Dear colleague,

The free energy for a vacancy jump in a cubic metal can be written with the elastic stiffnesses, the atomic volume and one critical strain. In a metal with a small difference $c_{11}-c_{12}$, this soft shear sets an upper bound on the barrier. I derive the formula below, then its entropy and volume, and close with a model wiring metal that is soft in this shear.

\section*{Premises and conventions}

\begin{enumerate}
\item The crystal has $N$ atoms of mass $M$, a volume $\Omega$ per atom and the density $\rho=M/\Omega$. The atoms next to the vacancy move with the phonons of the perfect crystal. These phonons are harmonic and classical, at temperature $T$.
\item The spectrum is that of an elastic continuum. Each of the three branches $s$ has $\omega=v_s q$ for the $N$ wavevectors $\mathbf q=q\,\mathbf n$ inside the Debye sphere, whose radius obeys $q_D^3=6\pi^2/\Omega$. Branch 1 is polarised along $\mathbf n$, and branches 2 and 3 are polarised along two unit vectors perpendicular to $\mathbf n$ and to each other.
\item The reaction coordinate is the local strain along the unit vector $\mathbf j$ of the jump,
\begin{equation}
\varepsilon=(\mathbf j\cdot\nabla)(\mathbf j\cdot\mathbf u),
\end{equation}
where $\mathbf u$ is the displacement. The atom jumps each time $\varepsilon$ rises through a critical value $\delta$. The number $\delta$ does not depend on temperature or pressure.
\item Geometrical factors are averaged over all orientations of $\mathbf j$ relative to the three polarisation vectors.
\end{enumerate}

The branch speeds come from sound waves in the cubic crystal at the prevailing temperature and pressure. A wave along $[100]$ has $\rho v^2=c_{11}$ if it is longitudinal and $\rho v^2=c_{44}$ if it is transverse. For a wave along $[110]$ with polarisation in the plane of the first two cube axes, $\rho v^2$ is an eigenvalue of
\begin{equation}
\frac12\left(\begin{array}{cc} c_{11}+c_{44} & c_{12}+c_{44}\\ c_{12}+c_{44} & c_{11}+c_{44}\end{array}\right).
\end{equation}
Acting on the transverse vector $(1,-1)$, this matrix returns the vector times
\begin{equation}
C'=\frac{c_{11}-c_{12}}{2}.
\end{equation}
The model extends these three values to all directions:
\begin{equation}
\rho v_1^2=c_{11},\qquad \rho v_2^2=C',\qquad \rho v_3^2=c_{44}.
\label{speeds}
\end{equation}

\section*{Thermal fluctuation of the strain}

Expand the displacement at the position $\mathbf r$ in normal modes,
\begin{equation}
\mathbf u(\mathbf r)=\frac{1}{\sqrt{NM}}\sum_{\mathbf q,s}\mathbf e_s(\mathbf q)\,Q_{\mathbf q s}\,e^{i\mathbf q\cdot\mathbf r},
\end{equation}
with real unit vectors $\mathbf e_s(-\mathbf q)=\mathbf e_s(\mathbf q)$ and $Q_{-\mathbf q s}=Q_{\mathbf q s}^*$, so that $\mathbf u$ is real. The energy is $\frac12\sum(|\dot Q_{\mathbf q s}|^2+\omega^2|Q_{\mathbf q s}|^2)$. Equipartition then gives
\begin{equation}
\langle|Q_{\mathbf q s}|^2\rangle=\frac{k_BT}{\omega^2},\qquad
\langle|\dot Q_{\mathbf q s}|^2\rangle=k_BT,
\end{equation}
and different modes are uncorrelated.

Each derivative along $\mathbf j$ brings down a factor $i q(\mathbf j\cdot\mathbf n)$. The variance of the strain is therefore
\begin{equation}
\langle\varepsilon^2\rangle=\frac{1}{NM}\sum_{\mathbf q,s}q^2(\mathbf j\cdot\mathbf n)^2(\mathbf j\cdot\mathbf e_s)^2\,\frac{k_BT}{v_s^2q^2}.
\end{equation}
The factors $q^2$ cancel, and the sum over the $N$ wavevectors becomes $N$ times an orientation average:
\begin{equation}
\langle\varepsilon^2\rangle=\frac{k_BT}{M}\sum_s\frac{A_s}{v_s^2},\qquad
A_s=\left\langle(\mathbf j\cdot\mathbf n)^2(\mathbf j\cdot\mathbf e_s)^2\right\rangle .
\label{var}
\end{equation}

To find the weights, set $\mathbf j\cdot\mathbf n=\mu$ and let $\phi$ be the azimuth of $\mathbf j$ about $\mathbf n$. For the longitudinal branch,
\begin{equation}
A_1=\frac12\int_{-1}^{1}\mu^4\,d\mu=\frac15 .
\end{equation}
For a transverse branch, $(\mathbf j\cdot\mathbf e_s)^2=(1-\mu^2)\cos^2\phi$ if $\phi$ is measured from $\mathbf e_s$. The azimuthal average of $\cos^2\phi$ is $1/2$, so
\begin{equation}
A_2=A_3=\frac12\left(\frac13-\frac15\right)=\frac1{15}.
\end{equation}
Insert these weights, the speeds (\ref{speeds}) and $M=\rho\Omega$ into (\ref{var}):
\begin{equation}
\langle\varepsilon^2\rangle=\frac{k_BT}{15\,\Omega}\left(\frac{3}{c_{11}}+\frac{1}{C'}+\frac{1}{c_{44}}\right).
\end{equation}
This suggests defining one effective stiffness $c$ by
\begin{equation}
\frac{15}{2c}=\frac{3}{c_{11}}+\frac{2}{c_{11}-c_{12}}+\frac{1}{c_{44}},
\label{ceff}
\end{equation}
which turns the variance into
\begin{equation}
\langle\varepsilon^2\rangle=\frac{k_BT}{2c\,\Omega}.
\label{var2}
\end{equation}

The strain rate needs the second moment of $q$ over the Debye sphere, because the velocity variance of a mode contains no $1/\omega^2$ to cancel $q^2$. That moment is
\begin{equation}
\frac{3}{q_D^3}\int_0^{q_D}q^4\,dq=\frac35\,q_D^2 .
\end{equation}
The weights add up to $A_1+A_2+A_3=1/3$, and hence
\begin{equation}
\langle\dot\varepsilon^2\rangle=\frac{k_BT}{M}\cdot\frac35q_D^2\cdot\frac13=\frac{k_BT\,q_D^2}{5M}.
\label{rate2}
\end{equation}

\section*{Rate of jumps}

The strain is a sum of independent Gaussian amplitudes, so $\varepsilon$ and $\dot\varepsilon$ are jointly Gaussian. In equilibrium $\langle\varepsilon\dot\varepsilon\rangle=\frac12\,d\langle\varepsilon^2\rangle/dt=0$, which makes them independent. During a short time $dt$, a trajectory with $\dot\varepsilon>0$ crosses $\delta$ if it starts within $\dot\varepsilon\,dt$ below it. The rate of upward crossings is thus
\begin{equation}
\Gamma=\frac{e^{-\delta^2/2\langle\varepsilon^2\rangle}}{\sqrt{2\pi\langle\varepsilon^2\rangle}}
\int_0^\infty\dot\varepsilon\,
\frac{e^{-\dot\varepsilon^2/2\langle\dot\varepsilon^2\rangle}}{\sqrt{2\pi\langle\dot\varepsilon^2\rangle}}\,d\dot\varepsilon .
\end{equation}
The integral equals $\sqrt{\langle\dot\varepsilon^2\rangle/2\pi}$, so that
\begin{equation}
\Gamma=\nu\,e^{-\delta^2/2\langle\varepsilon^2\rangle},\qquad
\nu=\frac1{2\pi}\sqrt{\frac{\langle\dot\varepsilon^2\rangle}{\langle\varepsilon^2\rangle}} .
\end{equation}
This is the jump rate of one given neighbour into the vacancy. The migration free energy $G_M$ is defined by $\Gamma=\nu\,e^{-G_M/k_BT}$. With (\ref{var2}) the exponent gives Flynn's formula,
\begin{equation}
G_M=c\,\Omega\,\delta^2 .
\label{flynn}
\end{equation}

For the prefactor, (\ref{var2}) and (\ref{rate2}) yield
\begin{equation}
\nu=\frac{q_D}{2\pi}\sqrt{\frac{2c}{5\rho}} .
\end{equation}
To express this by a Debye frequency, define a mean speed $\bar v$ with the weights that govern the strain:
\begin{equation}
\frac1{\bar v^2}=\frac{\sum_sA_s/v_s^2}{\sum_sA_s}=\frac{3\rho}{2c}.
\end{equation}
With the convention $\nu_D=\bar v q_D/2\pi$ one obtains
\begin{equation}
\nu=\sqrt{\frac35}\;\nu_D .
\end{equation}
If the three speeds are equal, $\bar v$ is their common value and $\nu_D$ is the Debye frequency of a single-speed spectrum. At fixed stiffnesses and volume, $\nu$ varies as $M^{-1/2}$, while $G_M$ does not contain the mass.

\section*{Entropy, volume and the soft shear}

Write $c_1=c_{11}$, $c_2=C'$ and $c_3=c_{44}$. Differentiating (\ref{ceff}) gives
\begin{equation}
d\ln c=\sum_{i=1}^3w_i\,d\ln c_i,
\end{equation}
with the weights
\begin{equation}
w_1=\frac{2c}{15}\,\frac{3}{c_{11}},\qquad
w_2=\frac{2c}{15}\,\frac1{C'},\qquad
w_3=\frac{2c}{15}\,\frac1{c_{44}} .
\end{equation}
By (\ref{ceff}) they add up to 1. Let $\alpha$ be the volume expansion coefficient and $K_T$ the isothermal bulk modulus, so that $(\partial\ln\Omega/\partial T)_P=\alpha$ and $(\partial\ln\Omega/\partial P)_T=-1/K_T$. Since $\delta$ is constant, $S_M=-(\partial G_M/\partial T)_P$ and $V_M=(\partial G_M/\partial P)_T$ become
\begin{equation}
S_M=-G_M\left[\alpha+\sum_iw_i\left(\frac{\partial\ln c_i}{\partial T}\right)_P\right],
\label{entropy}
\end{equation}
\begin{equation}
V_M=G_M\left[-\frac1{K_T}+\sum_iw_i\left(\frac{\partial\ln c_i}{\partial P}\right)_T\right].
\label{volume}
\end{equation}
The migration enthalpy is $H_M=G_M+TS_M$.

All three terms on the right of (\ref{ceff}) are positive. Dropping the first and the third gives the bound
\begin{equation}
G_M<\frac{15}{2}\,C'\,\Omega\,\delta^2=\frac{15}{4}\,(c_{11}-c_{12})\,\Omega\,\delta^2 .
\label{bound}
\end{equation}
As $C'\to0$ at fixed $c_{11}$ and $c_{44}$, the ratio of $G_M$ to this bound tends to 1 and $w_2$ tends to 1. The temperature and pressure derivatives of the soft shear then carry the full weight in the sums of (\ref{entropy}) and (\ref{volume}).

\section*{Illustration: a model wiring metal with a soft shear}

Take a model cubic metal line at 400 K. All its material parameters are assumed. The stiffnesses are $c_{11}=$ 150 GPa, $c_{12}=$ 130 GPa and $c_{44}=$ 70 GPa, so that $C'=$ 10.0 GPa. The atomic volume is 0.012 nm$^3$, the atomic mass 60 amu and the squared critical strain $\delta^2=$ 0.10.

Equation (\ref{ceff}) gives $c=$ 55.9 GPa, and (\ref{flynn}) gives
\begin{equation}
G_M=0.418\ \mathrm{eV}.
\end{equation}
The bound (\ref{bound}) is 0.562 eV. The soft shear has the weight $w_2=$ 0.745, more than the other two together. The prefactor is $\nu=$ 4.44 THz, and one given neighbour jumps into the vacancy at a rate of 0.0238 per nanosecond.

The plot below shows $G_M$ and its bound (\ref{bound}) against $C'$, with $c_{11}$, $c_{44}$, $\Omega$ and $\delta^2$ held at the values of the model metal. The two curves merge as $C'\to0$. Towards larger $C'$ the bound rises in proportion to $C'$, while $G_M$ bends away below it because the other two stiffnesses limit $c$.

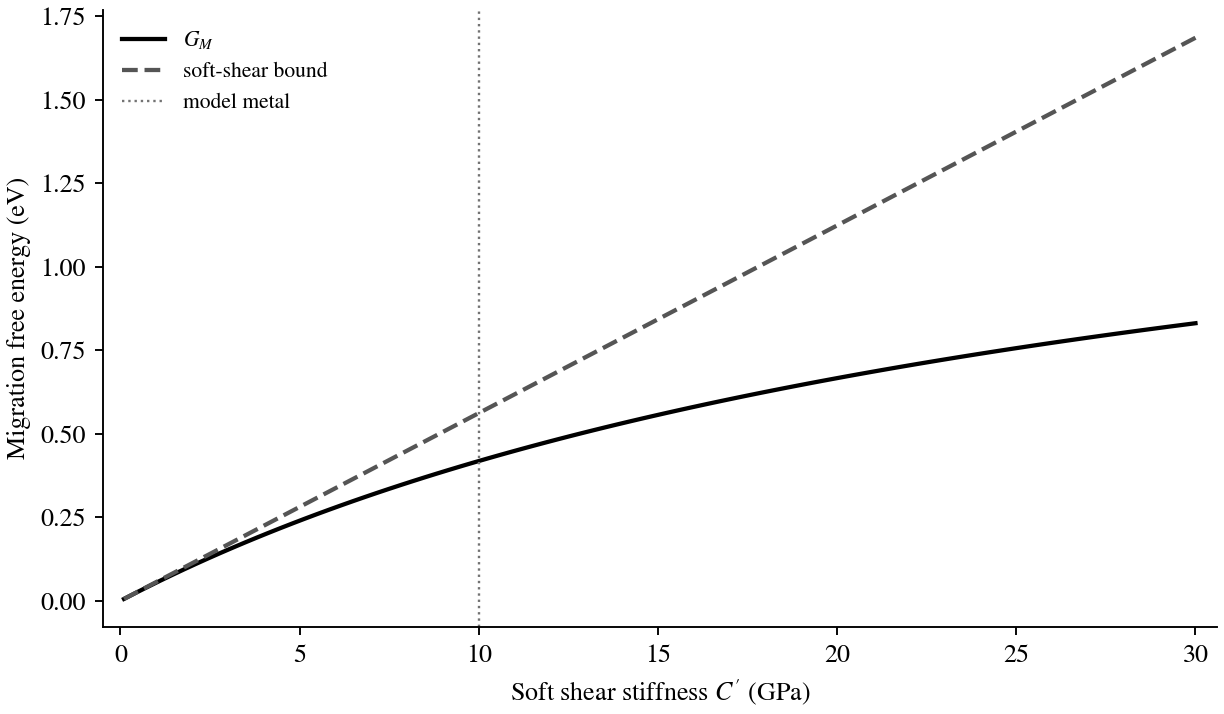

For the entropy, assume a volume expansion of 0.005 percent per kelvin, and let $c_{11}$, $C'$ and $c_{44}$ fall by an assumed 30, 3 and 20 MPa per kelvin. Then (\ref{entropy}) yields $S_M=$ 1.13 $k_B$, and the enthalpy is $H_M=$ 0.457 eV. The entropy is positive because the weighted softening outweighs the expansion of the atomic volume.

For the volume, assume $K_T=$ 130 GPa and pressure derivatives of 6, 0.4 and 2 for $c_{11}$, $C'$ and $c_{44}$. Equation (\ref{volume}) then gives $V_M=$ 0.174 $\Omega$. It is positive because the weighted stiffening under pressure outweighs the compression of the atomic volume, so pressure raises the barrier of this model metal.